# Clipping negative doses after Fourier deconvolution

The attempt worked below is **wrong**: it clips negative doses after the inversion and then quotes the error of the unclipped solution.

## Model and conventions

The exposure $E=f*D$ is the convolution of the written dose $D\ge 0$ with the double-Gaussian point-spread function

$$f(\rho)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-\rho^2/\alpha^2}}{\alpha^2}+\eta\,\frac{e^{-\rho^2/\beta^2}}{\beta^2}\right].$$

Here $\rho$ is the radial distance and $f$ has unit integral, so exposure is measured in dose units. With the kernel $e^{-i\mathbf k\cdot\boldsymbol\rho}$, the Fourier transform of $f$ is

$$F(k)=\frac{e^{-k^2\alpha^2/4}+\eta\,e^{-k^2\beta^2/4}}{1+\eta},\qquad F(0)=1 .$$

We model the writing of an EUV mask at 50 kV with three assumed parameters: a short range $\alpha$ of 30 nm that includes forward scattering and resist blur, a backscatter range $\beta$ of 10 µm, and a backscatter ratio $\eta$ of 0.5. All numerical results belong to this model. A line prints where $E\ge E_0$, the resist threshold.

The target exposure is an infinite grating,

$$T(x)=E_0(1+m\cos\theta),\qquad \theta=Kx,\qquad K=2\pi/p,$$

with a pitch $p$ of 100 nm and a modulation $m$ of 0.8. It is positive everywhere and prints lines of width $p/2$. Doses and exposures are taken to depend on $x$ with period $p$, so the band $|k|\le K$ is spanned by $1$, $\cos\theta$ and $\sin\theta$.

Write $\langle g\rangle$ for the average over a period and $\|g\|=\langle g^2\rangle^{1/2}$. The solver receives $T+\delta T$, where the noise $\delta T$ lies in the band and obeys $\|\delta T\|\le\varepsilon E_0$, with an assumed $\varepsilon$ of 1 %. The error to be reported is

$$r=\|E-T\|/E_0 .$$

## The wrong attempt

**Step 1.** Convolution multiplies each Fourier mode by $F(k)>0$. For $k>0$,

$$F'(k)=-\frac{k\left[\alpha^2e^{-k^2\alpha^2/4}+\eta\beta^2e^{-k^2\beta^2/4}\right]}{2(1+\eta)}<0 .$$

The multipliers on the band therefore run from $1$ down to $F(K)$, and the condition number is their ratio:

$$\kappa=\frac1{F(K)}=\frac{(1+\eta)\,e^{K^2\alpha^2/4}}{1+\eta\,e^{-K^2(\beta^2-\alpha^2)/4}} .$$

For $K^2(\beta^2-\alpha^2)\gg1$ this reduces to $\kappa\approx(1+\eta)e^{K^2\alpha^2/4}$. Here $K^2(\beta^2-\alpha^2)/4$ is 9.87 × 10⁴, $F(K)$ is 0.274 and $\kappa$ is 3.65.

**Step 2.** Dividing each mode by $F$ gives the dose $D_u+\delta D$, with

$$D_u=E_0(1+a\cos\theta),\qquad a=\kappa m,\qquad \|\delta D\|\le\kappa\varepsilon E_0 .$$

The amplitude $a$ is 2.92, and the rms dose noise is at most 3.65 % of $E_0$.

**Step 3.** Convolution undoes this amplification: $f*(D_u+\delta D)=T+\delta T$. Hence $r\le\varepsilon$.

**Step 4.** In the middle of each space $D_u/E_0$ falls to −1.92. A negative dose cannot be written, so replace the negative values by zero.

**Step 5 (wrong).** "A negative dose would have deposited nothing anyway, so the exposure is still $T+\delta T$."

**Wrong answer:** "The rms exposure error is at most 1 %. Without noise it vanishes, and the lines are 50 nm wide."

## The symptom

Since $F(0)=1$, the mean exposure equals the mean written dose. Since $|\langle g\rangle|\le\|g\|$, any dose $D$ satisfies

$$r\ge\left|\langle D\rangle/E_0-1\right| .$$

Set $\delta T=0$ and average the clipped dose. The result is 1.48 times $E_0$, so $r$ is at least 48.4 % where the attempt claims zero. This check needs no convolution: the mean of the dose file contradicts the quoted error.

## The faulty line

Step 5 is the fault. Steps 1 to 3 hold for a dose of either sign, and Step 4 gives a writable dose, but Step 3 says nothing about that new dose. In the linear solution the negative values subtract exposure that spreads into the spaces from the lines. Clipping removes the subtraction.

For $\delta T=0$ the written dose is

$$D_+=\max(D_u,0)=D_u+N,\qquad N=\max(-D_u,0)\ge0 ,$$

and Step 5 must read

$$E=f*D_+=T+f*N .$$

Because $f$ is positive everywhere, the omitted term $f*N$ is positive everywhere once $a>1$. Every point is overexposed.

## The mended derivation

### Exposure from the clipped dose

Take $\delta T=0$ and $a>1$. Within $|\theta|\le\pi$ the dose is positive for $|\theta|<\theta_0$, where $\theta_0=\arccos(-1/a)$. The clipped fraction of each period, $1-\theta_0/\pi$, is 38.9 %.

Expand $D_+=E_0\sum_{n\ge0}c_n\cos n\theta$. The mean is

$$c_0=\frac1\pi\int_0^{\theta_0}(1+a\cos\theta)\,d\theta=\frac{\theta_0+a\sin\theta_0}{\pi}.$$

For $n\ge1$, integrate by parts. The boundary term vanishes because $1+a\cos\theta_0=0$:

$$c_n=\frac2\pi\int_0^{\theta_0}(1+a\cos\theta)\cos n\theta\,d\theta=\frac{2a}{\pi n}\int_0^{\theta_0}\sin\theta\,\sin n\theta\,d\theta .$$

This gives

$$c_1=\frac{a\theta_0+\sin\theta_0}{\pi},\qquad c_n=\frac{a}{\pi n}\left[\frac{\sin(n-1)\theta_0}{n-1}-\frac{\sin(n+1)\theta_0}{n+1}\right]\quad(n\ge2).$$

Clipping thus changes both coefficients in the band and creates harmonics outside it. With $F_n=F(nK)$, the exposure is

$$E(\theta)=E_0\sum_{n\ge0}c_nF_n\cos n\theta ,$$

and Parseval's theorem gives the noise-free error $r_0$:

$$r_0^2=(c_0-1)^2+\tfrac12(c_1F_1-m)^2+\tfrac12\sum_{n\ge2}(c_nF_n)^2 .$$

The printed width is $w=p\,\theta_e/\pi$, where $\theta_e$ solves $E(\theta_e)=E_0$ between $0$ and $\pi$.

### Noise after clipping

For real $s$ and $t$, $|\max(s,0)-\max(t,0)|\le|s-t|$. Noise therefore changes the clipped dose by at most $\|\delta D\|\le\kappa\varepsilon E_0$ in norm. Convolution does not increase the norm, since $0<F\le1$. The triangle inequality then gives

$$|r-r_0|\le\kappa\varepsilon .$$

This replaces $r\le\varepsilon$. The condition number stays in the bound because clipping acts between the division by $F$ and the multiplication by $F$.

## Size of the error

The table takes $\delta T=0$, with the series summed through $n=5$.

| Quantity | Wrong attempt | Clipped dose, mended |
|---|---|---|
| Mean exposure over $E_0$ | 1 | 1.48 |
| Amplitude of $\cos\theta$ over $E_0$ | 0.8 | 0.571 |
| Exposure in mid-space over $E_0$ | 0.2 | 0.922 |
| Line width in nm | 50.0 | 82.6 |
| Rms error in % | 0 | 51.0 |

The lines print 32.6 nm too wide. With noise, $r$ lies between 47.4 % and 54.7 %, at least 47 times the quoted bound.

The exposure $E$ from the clipped dose lies above the target $T$ everywhere and dips below the threshold only around mid-space, where it falls to 0.922 times $E_0$. Both are plotted over one period, together with the doses $D_u$ and $D_+$, for a pitch of 100 nm, a modulation of 0.8 and $\delta T=0$. Removing the negative part of $D_u$ moves each line edge from 25.0 nm to 41.3 nm from the line centre.

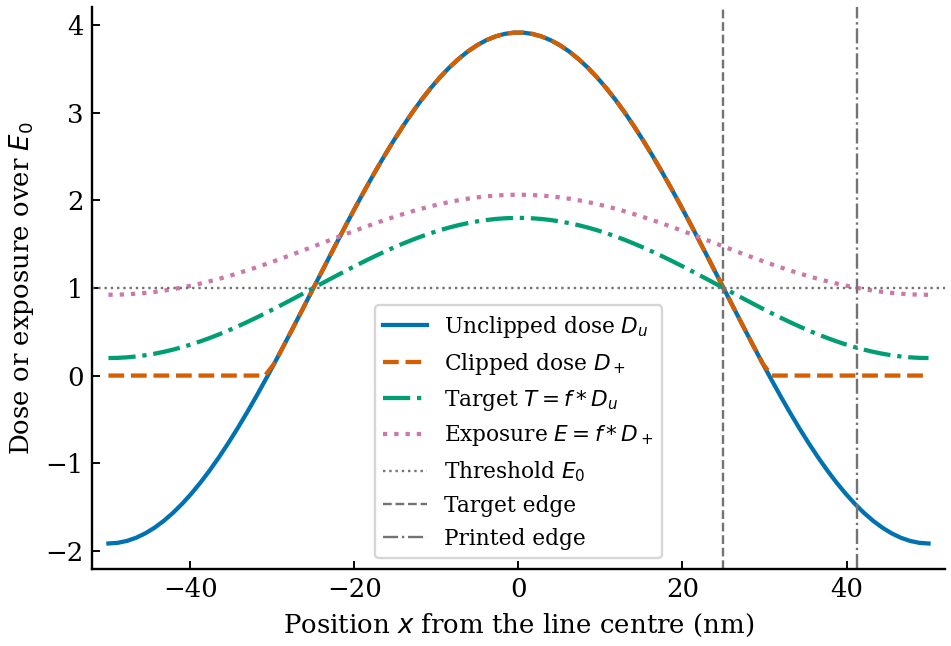

The noise contribution alone can exceed $\varepsilon$. For $\delta T=\sqrt2\,\varepsilon E_0\cos\theta$, evaluate the same coefficients with $a=\kappa(m+\sqrt2\,\varepsilon)$: the error rises by 1.3 percentage points.

## What a non-negative dose can reach

Let any non-negative dose have mean $d_0E_0$ and $\cos\theta$ coefficient $d_1E_0$. Since $\cos\theta\le1$,

$$d_1=2\langle D\cos\theta\rangle/E_0\le2d_0 .$$

Put $u=d_0-1$ and $v=(F_1d_1-m)/\sqrt2$. The inequality implies $2F_1u-\sqrt2\,v\ge m-2F_1$, and Parseval's theorem gives $r^2\ge u^2+v^2$. For $m>2F_1$ the Cauchy–Schwarz inequality yields

$$r\ge\frac{m-2F_1}{\sqrt{2+4F_1^2}} .$$

Here $2F_1$ is 0.548, below $m$, and the lower bound is 16.6 %. Neither rescaling the clipped dose nor a constrained optimiser can reach the quoted 1 % for this target.

The bound $r\le\varepsilon$ is recovered by choosing a target that needs no clipping. Write $\delta D=b_0+b_1\cos(\theta-\varphi)$, so that $\|\delta D\|^2=b_0^2+b_1^2/2$. By Cauchy–Schwarz, $|\delta D|\le|b_0|+|b_1|\le\sqrt3\,\|\delta D\|$ at every point. The inverted dose is therefore non-negative for all admitted noise if

$$\kappa\,(m+\sqrt3\,\varepsilon)\le1,\qquad\text{that is,}\qquad m\le F(K)-\sqrt3\,\varepsilon .$$

In this model the condition allows $m$ up to 0.257. For such a target Step 3 applies to the written dose, and the noise-free width is $p/2$. The cost is the edge slope $|dT/dx|=mKE_0$, which is lower than that of the original target by a factor of at least 3.11.